\section*{The Bogomolny point and the sign of the vortex interaction}

In Ginzburg--Landau (GL) theory two parallel vortices are coupled through their magnetic fields and through the depression of the order parameter around their cores. We show that at $\kappa=1/\sqrt2$ the energy does not depend on the positions of the vortices, and we find which coupling prevails at large separation for other values of $\kappa$. At each question marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises}

We use SI units and the flux quantum $\Phi_0=h/2e$.

\textbf{P1.} The superconductor is infinite, homogeneous and isotropic, and its temperature is fixed. Nothing depends on $z$. The vector potential $\mathbf A$ lies in the plane, and the induction $b$ points along $z$. The order parameter $\psi=fe^{i\theta}$ is normalised so that $f=1$ in the Meissner state. The free energy per unit length, measured from that state, is
\begin{equation}\label{eq:F}
F=\int d^2r\left\{\mu_0H_c^2\left[\xi^2\Bigl|\Bigl(\nabla-\frac{2\pi i}{\Phi_0}\mathbf A\Bigr)\psi\Bigr|^2+\frac12(1-f^2)^2\right]+\frac{b^2}{2\mu_0}\right\}.
\end{equation}
Here $H_c$ is the thermodynamic critical field and $\xi$ is the coherence length. The penetration depth $\lambda$ and the GL parameter $\kappa$ are defined by
\begin{equation}\label{eq:def}
\Phi_0=2\sqrt2\,\pi\mu_0H_c\lambda\xi,\qquad \kappa=\lambda/\xi .
\end{equation}
The sign in the covariant derivative is a phase convention: it pairs a counterclockwise winding of $\theta$ with flux along $+z$.

\textbf{P2.} The fields $\psi$ and $\mathbf A$ are smooth. Far from all vortices, $1-f$, $b$ and the covariant derivative of $\psi$ decay exponentially, and $\theta$ advances by $2\pi n$, with integer $n\ge0$, round a large counterclockwise circle. A single vortex is the axisymmetric solution of the GL equations with $n=1$ and one zero of $\psi$, on its axis.

\textbf{P3.} Two widely separated vortices are represented by the superposed state, in which the two single-vortex order parameters are multiplied and the two vector potentials are added. This premise enters from Section 8 onward.

\subsection*{2. Scaling and flux}

\textbf{Predict.} How many parameters remain in \eqref{eq:F} once lengths, fields and energies are measured in natural units?

One remains. Put $\mathbf x=(x,y)=\mathbf r/\lambda$ and let $\nabla$ act on $\mathbf x$ from now on. Define
\begin{equation}
\mathbf a=\frac{2\pi\lambda}{\Phi_0}\mathbf A,\qquad \mathbf D=\nabla-i\mathbf a,\qquad B=\operatorname{curl}\mathbf a,\qquad m=\sqrt2\,\kappa ,
\end{equation}
where $\operatorname{curl}\mathbf a=\partial_xa_y-\partial_ya_x$. By \eqref{eq:def}, the physical induction and a convenient energy unit $\varepsilon$ are
\begin{equation}\label{eq:units}
b=\frac{\Phi_0}{2\pi\lambda^2}B=\frac{2\mu_0H_c}{m}B,\qquad
\varepsilon=\mu_0H_c^2\xi^2=\frac{\Phi_0^2}{8\pi^2\mu_0\lambda^2}=\frac{\Phi_0H_c}{2\pi m}.
\end{equation}
The area element supplies a factor $\lambda^2$. The gradient term then has the coefficient $\mu_0H_c^2\xi^2=\varepsilon$, the magnetic term has $\Phi_0^2/(8\pi^2\mu_0\lambda^2)=\varepsilon$, and the condensation term has $\mu_0H_c^2\lambda^2/2=\varepsilon m^2/4$. Hence $F=\varepsilon E$, with
\begin{equation}\label{eq:E}
E=\int w\,d^2x,\qquad w=|\mathbf D\psi|^2+B^2+\frac{m^2}{4}(1-f^2)^2 .
\end{equation}
The value $\kappa=1/\sqrt2$ corresponds to $m=1$.

Introduce the gauge-invariant velocity $\mathbf v=\nabla\theta-\mathbf a$ and the current $\mathbf j=\operatorname{Im}(\psi^*\mathbf D\psi)=f^2\mathbf v$. Since $\mathbf D\psi=e^{i\theta}(\nabla f+if\mathbf v)$, we have $|\mathbf D\psi|^2=|\nabla f|^2+f^2v^2$. By P2, $\mathbf v$ decays exponentially, so on a large circle the circulation of $\mathbf a$ tends to that of $\nabla\theta$. Stokes' theorem gives
\begin{equation}\label{eq:flux}
\int B\,d^2x=2\pi n ,
\end{equation}
which is a physical flux $n\Phi_0$. If $\psi$ has zeros of winding $+1$ at the points $\mathbf x_1,\dots,\mathbf x_n$, each adds a circulation $2\pi$ to $\nabla\theta$, and
\begin{equation}\label{eq:curlv}
\operatorname{curl}\mathbf v=2\pi\sum_k\delta(\mathbf x-\mathbf x_k)-B .
\end{equation}

\subsection*{3. Completing the squares}

\textbf{Predict.} The operators $D_x$ and $D_y$ do not commute. By what does $|(D_x+iD_y)\psi|^2$ differ from $|\mathbf D\psi|^2$?

It differs by a term proportional to the field and by a curl. Expanding the modulus gives
\begin{equation}
|(D_x+iD_y)\psi|^2=|\mathbf D\psi|^2-2\operatorname{Im}\bigl[(D_x\psi)^*D_y\psi\bigr].
\end{equation}
To identify the cross term, differentiate $\mathbf j$. For any two fields, $\partial_x(\psi^*\chi)=(D_x\psi)^*\chi+\psi^*D_x\chi$, because the terms in $a_x$ cancel; the same holds for $y$. With $[D_x,D_y]=-iB$ this gives
\begin{equation}
\operatorname{curl}\mathbf j=2\operatorname{Im}\bigl[(D_x\psi)^*D_y\psi\bigr]-Bf^2 .
\end{equation}
Eliminating the cross term between the two equations, we obtain
\begin{equation}\label{eq:id}
|\mathbf D\psi|^2=|(D_x+iD_y)\psi|^2+Bf^2+\operatorname{curl}\mathbf j .
\end{equation}
The current decays exponentially, so its curl integrates to zero over the plane.

\textbf{Predict.} The term $Bf^2$ has no fixed sign and no fixed integral. Which square, built from $B$ and $1-f^2$, turns it into a term whose integral is known?

Take the square of $B-\frac12(1-f^2)$. Its cross term is $-B(1-f^2)$, and therefore
\begin{equation}
B^2+Bf^2+\tfrac14(1-f^2)^2=\bigl[B-\tfrac12(1-f^2)\bigr]^2+B .
\end{equation}
The last term integrates to $2\pi n$ by \eqref{eq:flux}. We have used a coefficient $1/4$ of the condensation term, whereas \eqref{eq:E} contains $m^2/4$. Keeping the difference, we find for every $m$
\begin{equation}\label{eq:bog}
\begin{split}
E=2\pi n&+\int d^2x\,\Bigl\{|(D_x+iD_y)\psi|^2+\bigl[B-\tfrac12(1-f^2)\bigr]^2\Bigr\}\\
&+\frac{m^2-1}{4}\int d^2x\,(1-f^2)^2 .
\end{split}
\end{equation}

\subsection*{4. The Bogomolny point}

At $m=1$ the second line of \eqref{eq:bog} vanishes. The energy is a flux term plus a sum of squares, so $E\ge2\pi n$. Equality holds if and only if both squares vanish everywhere:
\begin{equation}\label{eq:first}
(D_x+iD_y)\psi=0,\qquad B=\tfrac12(1-f^2).
\end{equation}
A solution of these first-order equations minimises $E$ at fixed $n$, and so it also solves the GL equations, which express the stationarity of $E$.

\textbf{Predict.} A lower bound need not be attained. Can \eqref{eq:first} be solved with the vortices at arbitrary points, or does it select their positions?

To decide, reduce the two equations to one. The real and imaginary parts of $e^{-i\theta}(D_x+iD_y)\psi=0$ are $\partial_xf=fv_y$ and $\partial_yf=-fv_x$. With $g=\ln f^2$ they read $v_y=\frac12\partial_xg$ and $v_x=-\frac12\partial_yg$, so that $\operatorname{curl}\mathbf v=\frac12\nabla^2g$. Insert this and $B=\frac12(1-e^g)$ into \eqref{eq:curlv}:
\begin{equation}\label{eq:taubes}
\nabla^2g=e^g-1+4\pi\sum_{k=1}^n\delta(\mathbf x-\mathbf x_k),\qquad g\to0\ \text{at infinity}.
\end{equation}
Taubes' theorem states that, in the infinite plane, this equation has a unique solution for every choice of the $n$ points, coincident points included. The corresponding $\psi$ and $\mathbf a$ are smooth and have the decay required by P2. The bound is thus attained for any positions.

Restoring units with \eqref{eq:units} at $m=1$, we have the first result:
\begin{equation}\label{eq:res1}
b=\mu_0H_c(1-f^2),\qquad F=n\Phi_0H_c\qquad(\kappa=1/\sqrt2).
\end{equation}
The induction at each vortex centre is $\mu_0H_c$. The energy is $n$ times that of one vortex, whatever the positions, so \emph{the vortices do not interact at any separation}. In an applied field $H$ the Gibbs energy per unit length, relative to the Meissner state, is $F-n\Phi_0H=n\Phi_0(H_c-H)$. At $H=H_c$ all these states, for all $n$, are degenerate with the Meissner state.

Equation \eqref{eq:taubes} also bounds the field. At a positive maximum of $g$ the left side would be nonpositive and the right side positive. Hence $g\le0$, which means $f\le1$ and $0\le B\le\frac12$.

\subsection*{5. Energy bounds above the point}

\textbf{Predict.} For $m$ slightly greater than 1, how large can the interaction energy be, even when the cores overlap?

It is at most of order $m-1$. For $m\ge1$ every integral in \eqref{eq:bog} contributes a nonnegative amount, so $E\ge2\pi n$ still holds. For an upper bound, use a solution of \eqref{eq:first} as a trial state. In that solution the magnetic and condensation energies, evaluated at $m=1$, have a common value
\begin{equation}
W=\int B^2\,d^2x=\frac14\int(1-f^2)^2\,d^2x\le\frac12\int B\,d^2x=\pi n ,
\end{equation}
and the gradient energy is the remainder, $2\pi n-2W$.

Stretch the state by a factor $s$, replacing $\psi(\mathbf x)$ by $\psi(\mathbf x/s)$ and $\mathbf a(\mathbf x)$ by $\mathbf a(\mathbf x/s)/s$. Areas grow by $s^2$, the gradient density acquires a factor $s^{-2}$, and $B^2$ acquires $s^{-4}$. At general $m$ the trial energy is therefore
\begin{equation}
E(s)=2\pi n-2W+W\bigl(s^{-2}+m^2s^2\bigr).
\end{equation}
Its minimum lies at $s^2=1/m$ and equals $2\pi n+2(m-1)W\le2\pi nm$. The zeros of the unstretched solution are arbitrary, so those of the trial state can be put at any prescribed points. Let $F_n$ be the infimum of $F$ over states with $n$ prescribed zeros. Multiplying both bounds by $\varepsilon$ gives
\begin{equation}\label{eq:bounds}
\frac{n\Phi_0H_c}{m}\le F_n\le n\Phi_0H_c\qquad(m\ge1).
\end{equation}
Both $F_2$ and $2F_1$ lie in the interval for $n=2$, so at any separation
\begin{equation}\label{eq:pairbound}
|F_2-2F_1|\le2\Phi_0H_c\Bigl(1-\frac1m\Bigr).
\end{equation}
The lower critical field $H_{c1}=F_1/\Phi_0$, at which one vortex has zero Gibbs energy, lies between $H_c/m$ and $H_c$. These bounds leave the sign of the interaction open. To find it we need the tails of a single vortex.

\subsection*{6. Field equations and vortex tails}

Let $m$ be arbitrary again. Change $f$ by $\delta f$ and $\mathbf v$ by a smooth $\delta\mathbf v$, so that $\delta B=-\operatorname{curl}\delta\mathbf v$ by \eqref{eq:curlv}. Expand $w$ to first order and use the product rule to move the derivatives off the variations:
\begin{equation}\label{eq:var}
\begin{split}
\delta w={}&2\,\delta f\Bigl[-\nabla^2f+v^2f-\frac{m^2}{2}f(1-f^2)\Bigr]\\
&+2\,\delta v_x\bigl[f^2v_x-\partial_yB\bigr]+2\,\delta v_y\bigl[f^2v_y+\partial_xB\bigr]\\
&+\partial_x\bigl(2\,\delta f\,\partial_xf-2B\,\delta v_y\bigr)+\partial_y\bigl(2\,\delta f\,\partial_yf+2B\,\delta v_x\bigr).
\end{split}
\end{equation}
The GL equations say that the three square brackets vanish. The last line is a divergence, which will supply the interaction energy.

For a single vortex let $\rho$ be the distance from the axis in units of $\lambda$, and let a prime denote $d/d\rho$. The velocity is azimuthal, with component $v(\rho)$, and $\rho v\to1$ on the axis. Equation \eqref{eq:curlv} and the last two brackets become
\begin{equation}\label{eq:radial}
(\rho v)'=-\rho B,\qquad B'=-f^2v .
\end{equation}
In the first bracket put $f=1-u$, so that $f(1-f^2)=2u-3u^2+u^3$. Collecting the terms linear in $u$ on the left gives
\begin{equation}\label{eq:u}
-\nabla^2u+m^2u=S,\qquad S=v^2f+\frac{m^2}{2}u^2(3-u).
\end{equation}

\textbf{Predict.} Over what lengths do $B$ and $u$ decay? Can $S$ be dropped at large $\rho$ for every $m$?

Setting $f=1$ in \eqref{eq:radial} gives $B''+B'/\rho-B=0$. Dropping $S$ in \eqref{eq:u} gives the same equation for $u$ in the variable $m\rho$. In terms of the modified Bessel functions $K_\nu$, with $K_0'=-K_1$, the decaying solutions are
\begin{equation}\label{eq:tails}
B\simeq pK_0(\rho),\qquad v\simeq pK_1(\rho),\qquad u\simeq qK_0(m\rho),
\end{equation}
where the amplitudes $p$ and $q$ depend on $m$. Since $K_\nu(t)\simeq\sqrt{\pi/2t}\,e^{-t}$ for large $t$, the physical decay lengths are $\lambda$ for the field and $\lambda/m=\xi/\sqrt2$ for the order parameter. They coincide at the Bogomolny point.

Here and below, exponential orders are stated up to powers of the distance. The source $S$ contains $v^2$, of order $e^{-2\rho}$, which drives a term of the same order in $u$. The tail $qK_0(m\rho)$ is therefore the leading one for $m<2$, that is, for $\kappa<\sqrt2$. We take $m<2$ until the end of Section 9.

\subsection*{7. The amplitudes do not vanish}

\textbf{Predict.} The slower tail can control the interaction provided its amplitude is not zero. What sign information would rule out $p=0$ and $q=0$ without solving the nonlinear equations?

It suffices to know that $f\le1$ and $v\ge0$. At a maximum with $f>1$, the first bracket of \eqref{eq:var} would require $\nabla^2f>0$, which is impossible at a maximum. Next, \eqref{eq:radial} implies that $\chi=\rho v$ obeys $\chi''-\chi'/\rho=f^2\chi$, with $\chi$ running from 1 to 0. At a negative minimum this would require $\chi''<0$, again impossible. Thus $0\le u\le1$, $v\ge0$ and $S\ge0$.

Now use the growing Bessel functions, which obey $I_0'=I_1$ and $(\rho I_1)'=\rho I_0$. Differentiating and inserting \eqref{eq:radial} and \eqref{eq:u} gives
\begin{equation}
\begin{aligned}
\bigl\{\rho\,[vI_0(\rho)+BI_1(\rho)]\bigr\}'&=\rho(1-f^2)vI_1(\rho),\\
\bigl\{\rho\,[muI_1(m\rho)-u'I_0(m\rho)]\bigr\}'&=\rho SI_0(m\rho).
\end{aligned}
\end{equation}
On the axis the two expressions in braces equal 1 and 0. At infinity they tend to $p$ and $q$, by \eqref{eq:tails} and the Wronskian relation $t[K_1(t)I_0(t)+K_0(t)I_1(t)]=1$. Integration yields
\begin{equation}\label{eq:pq}
p=1+\int_0^\infty\rho(1-f^2)vI_1(\rho)\,d\rho,\qquad q=\int_0^\infty\rho SI_0(m\rho)\,d\rho .
\end{equation}
Both integrals converge for $m<2$. Their integrands are nonnegative everywhere and positive near the axis, so $p>1$ and $q>0$.

\subsection*{8. The energy of a distant pair}

Put vortex 1 at $(d/2,0)$ and vortex 2 at $(-d/2,0)$, where the physical separation $r=\lambda d$ is large compared with both $\lambda$ and $\xi$. Subscripts on the fields now label the two vortices. By P3,
\begin{equation}
f=f_1f_2,\qquad \mathbf v=\mathbf v_1+\mathbf v_2,\qquad B=B_1+B_2 .
\end{equation}
Define the interaction energy per unit length as $U=\varepsilon(E_{\rm pair}-2E_{\rm v})$, where $E_{\rm v}$ is the scaled energy of an isolated vortex. The energy density is even in $x$, so $E_{\rm pair}$ is twice the energy of the half-plane $x>0$. Throughout this half-plane vortex 2 is a small perturbation of vortex 1, with $\delta f=-f_1u_2$ and $\delta\mathbf v=\mathbf v_2$.

\textbf{Predict.} The core of vortex 1 is strongly nonlinear. Must we integrate over it to find the change of energy?

We need not, because vortex 1 solves the GL equations. Expand the energy of the half-plane order by order in the perturbation.

\emph{Zeroth order.} We obtain $E_{\rm v}-T$, where $T$ is the energy of the tail of vortex 1 lying in $x<0$. To quadratic order in the tail fields, $T$ is the integral over that region of $|\nabla u_1|^2+m^2u_1^2+v_1^2+B_1^2$.

\emph{Second order.} With the background replaced by $f_1=1$ and $\mathbf v_1=0$, this is the same quadratic energy for the tail of vortex 2 in $x>0$. By mirror symmetry it equals $T$, and it cancels the $-T$ just found.

\emph{First order.} The square brackets in \eqref{eq:var} vanish, and the divergence integrates to a boundary term. A small circle round the core contributes nothing as it shrinks, because the differentiated quantities are bounded. On the line $x=0$ the outward normal points along $-x$, so the contribution is
\begin{equation}
-2\int_{-\infty}^{\infty}\bigl(\delta f\,\partial_xf_1-B_1\,\delta v_y\bigr)_{x=0}\,dy .
\end{equation}
The whole line is far from both cores. There we may use $\delta f\simeq-u_2$, $\partial_xf_1=-\partial_xu_1$ and $\delta v_y\simeq-\partial_xB_2$, the last from the third bracket of \eqref{eq:var}. Doubling to include the other half-plane gives
\begin{equation}\label{eq:line}
\frac U\varepsilon\simeq-4\int_{-\infty}^{\infty}\bigl(B_1\,\partial_xB_2+u_2\,\partial_xu_1\bigr)_{x=0}\,dy .
\end{equation}

\textbf{Predict.} Which of the two terms is repulsive?

Moving along $+x$ takes us away from vortex 2 and toward vortex 1. Thus $\partial_xB_2<0$ and $\partial_xu_1>0$: the magnetic term raises the energy, and the order-parameter term lowers it.

To evaluate both, let $G_k=K_0(\mu|\mathbf x-\mathbf x_k|)$, with $\mu=1$ or $\mu=m$. These functions obey $(-\nabla^2+\mu^2)G_k=2\pi\delta(\mathbf x-\mathbf x_k)$. The half-plane $x>0$ contains $\mathbf x_1$ and excludes $\mathbf x_2$, so the integral of $G_1\nabla^2G_2-G_2\nabla^2G_1$ over it is $2\pi G_2(\mathbf x_1)$. Green's second identity turns this into
\begin{equation}
\int_{-\infty}^{\infty}\bigl(G_2\,\partial_xG_1-G_1\,\partial_xG_2\bigr)_{x=0}\,dy=2\pi K_0(\mu d).
\end{equation}
Mirror symmetry makes $G_2\,\partial_xG_1=-G_1\,\partial_xG_2$ on the line, so each of the two terms contributes $\pi K_0(\mu d)$. Inserting the tails \eqref{eq:tails} into \eqref{eq:line} therefore gives $U/\varepsilon\simeq4\pi[p^2K_0(d)-q^2K_0(md)]$. In physical units this is the second result, Kramer's form of the far interaction:
\begin{equation}\label{eq:res2}
U(r)\simeq c_1K_0\Bigl(\frac r\lambda\Bigr)-c_2K_0\Bigl(\frac{\sqrt2\,r}{\xi}\Bigr),
\end{equation}
\begin{equation}\label{eq:c}
c_1=c_0p^2,\qquad c_2=c_0q^2,\qquad c_0=4\pi\varepsilon=\frac{\Phi_0^2}{2\pi\mu_0\lambda^2}.
\end{equation}
By \eqref{eq:pq}, $c_1>c_0$ and $c_2>0$.

The omitted terms contain at least three decaying factors, of type $u^3$ or $uv^2$, where a gradient of $u$ counts as $u$. In the half-plane $x>0$, at least two of them belong to vortex 2, and the distances from the cores satisfy $\rho_1+\rho_2\ge d$ and $\rho_2\ge d/2$. For example, $u_1v_2^2$ has the exponent
\begin{equation}
m\rho_1+2\rho_2=m(\rho_1+\rho_2)+(2-m)\rho_2\ge(1+m/2)\,d .
\end{equation}
The same bound holds for $v_1v_2u_2$, while $u_1u_2^2$ has an exponent of at least $3md/2$. In the corrections to $T$ and to the line integral every distance is at least $d/2$, which gives these two bounds again. The remainder in \eqref{eq:res2} is thus at most of order $e^{-(1+m/2)d}+e^{-3md/2}$. Both displayed terms decay faster than neither of these when $2/3<m<2$, and the slower displayed term dominates the remainder for all $0<m<2$.

\subsection*{9. The sign of the interaction}

\textbf{Predict.} At large separation, is the sign of $U$ set by the amplitudes or by the decay lengths?

For $m\ne1$ it is set by the decay lengths. The ratio of the repulsive to the attractive term is
\begin{equation}\label{eq:ratio}
\mathcal R(d)=\frac{p^2K_0(d)}{q^2K_0(md)}\simeq\frac{p^2}{q^2}\sqrt m\;e^{(m-1)d},
\end{equation}
and the exponential outgrows any fixed, nonzero ratio of amplitudes.

For $\kappa<1/\sqrt2$ we have $m<1$ and $\mathcal R\to0$. The order-parameter tail has the longer range, $U$ approaches zero from below, and \emph{distant vortices attract}.

For $1/\sqrt2<\kappa<\sqrt2$ we have $\mathcal R\to\infty$. The magnetic tail has the longer range, $U$ approaches zero from above, and \emph{distant vortices repel}.

At $\kappa=1/\sqrt2$ the ranges are equal and the amplitudes decide. Equation \eqref{eq:first} gives $B=u-u^2/2$, so the tails of $B$ and $u$ coincide. Then $p=q$ and $c_1=c_2$, and the two terms of \eqref{eq:res2} cancel, in agreement with \eqref{eq:res1}.

Finally, for $\kappa\ge\sqrt2$ the tail of $u$ is the driven one, of order $e^{-2\rho}$. Its contribution to \eqref{eq:line} and the remainder are then of order $e^{-2d}$. The second term of \eqref{eq:res2} no longer applies, but the first is unchanged and dominates, so distant vortices still repel.

\subsection*{10. Numerical illustration}

Take a model of nitrogen-doped tantalum in which the doping has set $\kappa=0.71$, and give it an assumed penetration depth of 100 nm. The numbers that follow belong to this model, under P1--P3.

\textbf{Predict.} Do distant vortices attract or repel, and how does the energy of their interaction compare with that of one vortex?

Here $m=1.00409$, just above 1. From \eqref{eq:def}, $\xi$ is 140.8 nm and $\mu_0H_c$ is 16.52 mT. By \eqref{eq:bounds} the energy per unit length of one vortex lies between 169.0 and 169.7 meV/nm, and $\mu_0H_{c1}$ lies between 16.46 and 16.52 mT. By \eqref{eq:pairbound}, $|F_2-2F_1|$ cannot exceed 1.38 meV/nm at any separation. This is 0.81 percent of $\Phi_0H_c$.

Since $2/3<m<2$, both terms of \eqref{eq:res2} apply. The scale of their coefficients is $c_0$, equal to 338 meV/nm. The repulsive term has a range of 100 nm, and the attractive term has the shorter range $\xi/\sqrt2$, equal to 99.59 nm. The amplitudes cancel when \eqref{eq:ratio} is compared at two separations: between $r=5\lambda$ and $r=50\lambda$ the ratio $\mathcal R$ grows by a factor of 1.20. Asymptotically, each further factor of $e$ takes an added separation $\lambda/(m-1)$, or 244 penetration depths. The vortices of the model therefore repel at large separation, with a balance between the two couplings that shifts slowly with distance, and the least energy of a pair stays within one percent of that of two isolated vortices.

The model, with $\kappa=0.71$, is compared in the plot with superconductors on either side of the Bogomolny point, through the ratio $\mathcal R$ of repulsion to attraction, divided by its value at $r=5\lambda$ so that the amplitudes cancel. On the logarithmic scale the curves are nearly straight, with slopes proportional to $m-1$, as \eqref{eq:ratio} predicts. Repulsion gains with distance for $\kappa>1/\sqrt2$ and attraction gains for $\kappa<1/\sqrt2$, while at $\kappa=1/\sqrt2$ the ratio stays constant.

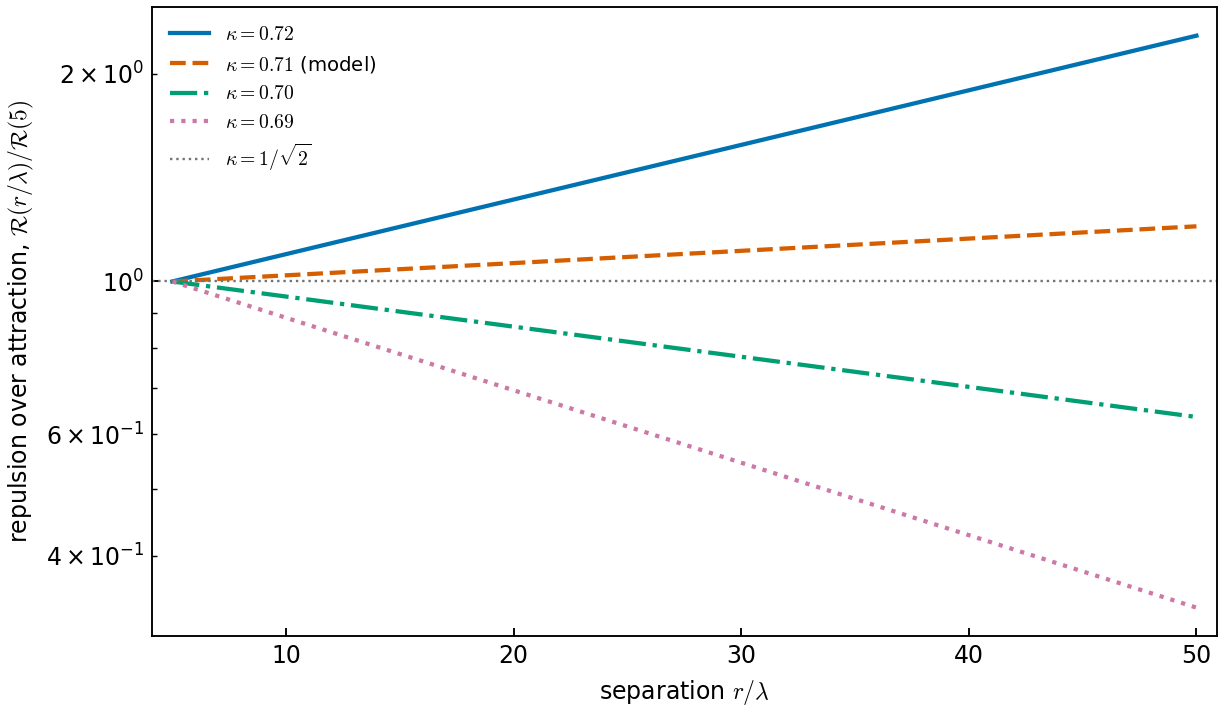

